# Tunnelling through a gated exponential barrier at an edge contact

## Problem

A metal touches the edge of a monolayer semiconductor at $x=0$. The monolayer fills $x>0$ and lies on a gate oxide of thickness $t_{ox}$ = 90 nm. A model sheet stands in for monolayer MoS₂ on SiO₂. Its parameters are assumed, so the numerical results belong to the model.

| Quantity | Value | Status |
|---|---|---|
| sheet thickness $t_s$ | 0.6 nm | assumed |
| in-plane relative permittivity of the sheet $\varepsilon_s$ | 15 | assumed |
| relative permittivity of the oxide $\varepsilon_{ox}$ | 3.9 | assumed |
| effective mass $m$ | 0.5 $m_e$ | assumed |
| barrier top above the far band edge $\Phi$ | 0.3 eV | assumed |
| electron energy above the far band edge $E$ | 0.25 eV | given |

The far band edge is the conduction band edge in the sheet at $x\to\infty$. Both $\Phi$ and $E$ are counted from it, not from the Fermi level.

Use these premises:

1. The free charge per area in the sheet is the same at every $x>0$, and the oxide holds no charge that varies with $x$.
2. The potential is uniform across the sheet thickness, and no electric displacement leaves the sheet upward.
3. The deviation of the potential energy from its far value consists of the slowest-decaying mode alone. Its value at the sheet edge is $\Phi$.
4. The electron moves along $x$ with a constant mass $m$. Its transmission is the leading WKB exponential with prefactor 1.

Find (a) the decay length of the barrier, (b) the transmission $T(E)$ as a formula, (c) its value here, and (d) the energy change that raises $T$ by a factor $e$ at the local logarithmic slope.

## Solution

### Step 1: What does the gate do to the barrier?

Put the gate surface at $y=0$ and the sheet at $y=t_{ox}$. Let $u(x,y)$ be the electron's electrostatic potential energy minus its far value at the same height $y$. The band edge in the sheet then lies at $u(x,t_{ox})$ above the far band edge.

**Predict:** which equation does $u$ obey in the oxide, and what is its value at the gate?

The charges that do not depend on $x$ drop out of the difference. Hence

$$\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial y^2}=0,\qquad u(x,0)=0 .$$

The second condition holds because the gate is an equipotential. A solution that decays along the channel is

$$u(x,y)=\Phi\,e^{-x/\lambda}\,\frac{\sin(y/\lambda)}{\sin(t_{ox}/\lambda)} .$$

It equals $\Phi$ at the sheet edge. The length $\lambda$ is still free, and the sheet will fix it.

### Step 2: Let the sheet choose the decay length

Apply Gauss's law to a short strip of the sheet. Displacement enters and leaves sideways through the thickness $t_s$, and also passes through the bottom face into the oxide.

**Predict:** should the permittivity in the sideways term be the in-plane or the out-of-plane one?

The sideways field lies in the plane of the sheet, so $\varepsilon_s$ is the in-plane value. Since $u$ carries no change of free charge, the two contributions balance:

$$\varepsilon_s t_s\,\frac{\partial^2u}{\partial x^2}=\varepsilon_{ox}\,\frac{\partial u}{\partial y}\qquad\text{at } y=t_{ox}.$$

Insert the mode. The left side gives $\varepsilon_s t_s/\lambda^2$ and the right side gives $(\varepsilon_{ox}/\lambda)\cot(t_{ox}/\lambda)$, each times $\Phi e^{-x/\lambda}$. With

$$s=\frac{\varepsilon_s t_s}{\varepsilon_{ox}},\qquad z=\frac{t_{ox}}{\lambda},$$

the balance becomes

$$z\tan z=\frac{t_{ox}}{s}.$$

On $0<z<\pi/2$ the left side rises from 0 without bound, so there is one root in this interval. It is the smallest positive root and therefore belongs to the largest $\lambda$, the slowest decay.

### Step 3: Find the thin-oxide limit

**Predict:** what happens to the root when $t_{ox}\ll s$?

Then $z$ is small and $\tan z\to z$. The condition reduces to $z^2=t_{ox}/s$, which gives

$$\lambda\to L=\sqrt{s\,t_{ox}}=\sqrt{\frac{\varepsilon_s t_s t_{ox}}{\varepsilon_{ox}}}\qquad (t_{ox}\ll s).$$

Because $t_{ox}/L=\sqrt{t_{ox}/s}$, the same condition can be written $t_{ox}\ll L$. The barrier must vary slowly over a distance equal to the oxide thickness.

Now test the condition with the data:

- $s$ = 2.31 nm
- $L$ = 14.4 nm
- $t_{ox}/s$ = 39

Here $L$ is smaller than $t_{ox}$, so the thin-oxide condition is not met. We must use the root of the full equation:

- $z$ = 1.532
- $\lambda=t_{ox}/z$ = 58.8 nm

This answers part (a). The direction of the change follows from $\tan z>z$: it makes $z^2<t_{ox}/s$, and hence $\lambda>L$.

Step 3 is illustrated by plotting the decay length $\lambda$ from the full equation and its thin-oxide limit $L$ against the oxide thickness, with $\varepsilon_s$ = 15, $t_s$ = 0.6 nm and $\varepsilon_{ox}$ = 3.9 held fixed. The two curves run together for $t_{ox}\ll s$ and separate as the oxide becomes thicker. At the given thickness of 90 nm, $\lambda$ lies well above $L$.

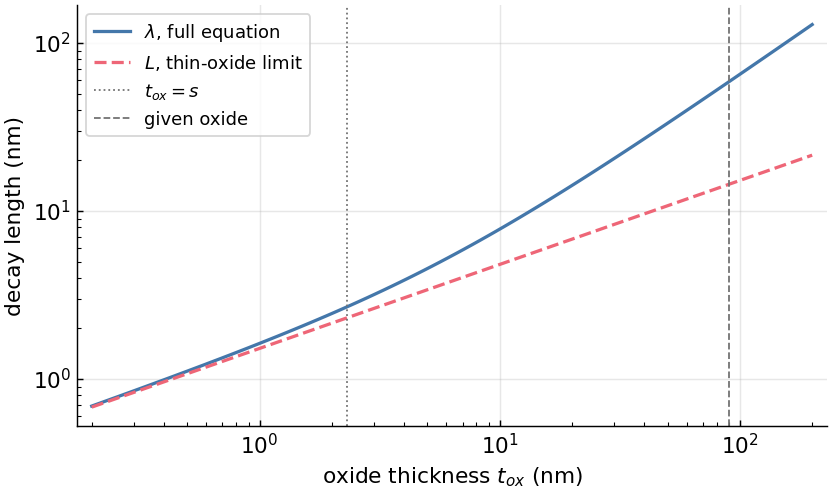

### Step 4: Locate the tunnelling region

Along the sheet the barrier is now

$$V(x)=u(x,t_{ox})=\Phi e^{-x/\lambda}.$$

**Predict:** where does an electron with $0<E<\Phi$ leave the forbidden region?

It does so where $V(x_t)=E$:

$$x_t=\lambda\ln\frac{\Phi}{E}.$$

For the given energy $x_t$ = 10.7 nm. Between $0$ and $x_t$ the decay constant of the wave function is

$$\kappa(x)=\frac{\sqrt{2m\,[V(x)-E]}}{\hbar}.$$

The WKB premise gives the transmission as

$$T=\exp\left(-2\int_0^{x_t}\kappa(x)\,dx\right).$$

### Step 5: Choose a substitution

**Predict:** which new variable removes the square root?

Take $w=\sqrt{V-E}$, so that $V=w^2+E$. The exponential barrier obeys $dV=-(V/\lambda)\,dx$, and therefore

$$dx=-\lambda\frac{dV}{V}=-\frac{2\lambda w\,dw}{w^2+E}.$$

At $x=0$ we have $w=\sqrt{\Phi-E}$, and at $x=x_t$ we have $w=0$. The minus sign reverses the limits:

$$\int_0^{x_t}\sqrt{V-E}\,dx=2\lambda\int_0^{\sqrt{\Phi-E}}\frac{w^2}{w^2+E}\,dw .$$

Write the integrand as $1-E/(w^2+E)$ and integrate term by term:

$$\int_0^{x_t}\sqrt{V-E}\,dx=2\lambda\left[\sqrt{\Phi-E}-\sqrt E\,\arctan\sqrt{\frac{\Phi-E}{E}}\right].$$

Multiplication by $2\sqrt{2m}/\hbar$ gives the answer to part (b):

$$\boxed{T(E)=\exp\left\{-\frac{4\lambda\sqrt{2m}}{\hbar}\left[\sqrt{\Phi-E}-\sqrt E\,\arctan\sqrt{\frac{\Phi-E}{E}}\right]\right\}}$$

For $t_{ox}\ll s$, replace $\lambda$ by $L=\sqrt{\varepsilon_s t_s t_{ox}/\varepsilon_{ox}}$.

### Step 6: Test both ends of the energy range

**Predict:** as $E\to0$, the turning point moves to infinity. Does the transmission vanish?

It does not. The square root of the barrier has a finite area,

$$\int_0^\infty\sqrt{\Phi}\,e^{-x/(2\lambda)}dx=2\lambda\sqrt\Phi,$$

so $T\to\exp(-4\lambda\sqrt{2m\Phi}/\hbar)$. The boxed formula gives the same value, because its arctangent term vanishes with $\sqrt E$.

Next let $E$ approach $\Phi$ from below. Expansion of the arctangent turns the bracket into $(\Phi-E)^{3/2}/(3E)$ at leading order, and $E$ in the denominator may be replaced by $\Phi$. Thus

$$-\ln T\to\frac{4\lambda\sqrt{2m}}{3\hbar\Phi}(\Phi-E)^{3/2}.$$

This is the WKB exponent of a triangular barrier with slope $\Phi/\lambda$, the slope of the exponential barrier at the contact. It tends to zero, so $T\to1$ at the barrier top.

### Step 7: Put in the numbers

To keep the units visible, factor $\sqrt\Phi$ out of the bracket. Define

$$\epsilon=\frac E\Phi,\qquad k_\Phi=\frac{\sqrt{2m\Phi}}{\hbar},$$

$$B=\sqrt{1-\epsilon}-\sqrt\epsilon\,\arctan\sqrt{\frac{1-\epsilon}{\epsilon}} .$$

Then $T=\exp(-4\lambda k_\Phi B)$. The length $\lambda$ and the inverse length $k_\Phi$ form a pure number, as an exponent requires.

| Quantity | Value |
|---|---|
| $\epsilon$ | 0.83333 |
| $\sqrt{1-\epsilon}$ | 0.40825 |
| $\sqrt\epsilon$ | 0.91287 |
| arctangent, in radians | 0.42053 |
| $B$ | 0.02435 |
| $k_\Phi$ | 1.984 nm⁻¹ |
| $4\lambda k_\Phi B$ | 11.36 |

The answer to part (c) is

**$T$ = 1.17 × 10⁻⁵.**

**Predict:** what would happen if $L$ were inserted although its condition fails?

The exponent is proportional to the decay length. It would be too small by the factor $\lambda/L$ = 4.08, and the transmission would come out as 0.0617, which is larger than the result for the full oxide field. The check in Step 3 therefore changes the answer to the problem.

### Step 8: How sharply does energy select the electrons?

**Predict:** when the boxed bracket is differentiated with respect to $E$, which terms survive?

The derivative of $\sqrt{\Phi-E}$ is $-1/(2\sqrt{\Phi-E})$. Differentiating the arctangent inside the second term contributes $+1/(2\sqrt{\Phi-E})$, and these two pieces cancel. What remains comes from the factor $\sqrt E$:

$$\frac{d\ln T}{dE}=\frac{2\lambda\sqrt{2m}}{\hbar\sqrt E}\arctan\sqrt{\frac{\Phi-E}{E}} .$$

This slope is positive for $0<E<\Phi$: a higher energy gives a larger transmission. Its reciprocal is the energy change that multiplies $T$ by $e$ when the slope is held at its local value. In the present notation,

$$\Delta E=\left(\frac{d\ln T}{dE}\right)^{-1}=\frac{\Phi\sqrt\epsilon}{2\lambda k_\Phi\arctan\sqrt{(1-\epsilon)/\epsilon}} .$$

The denominator is a pure number, so $\Delta E$ has the unit of $\Phi$. The answer to part (d) is

**$\Delta E$ = 2.79 meV.**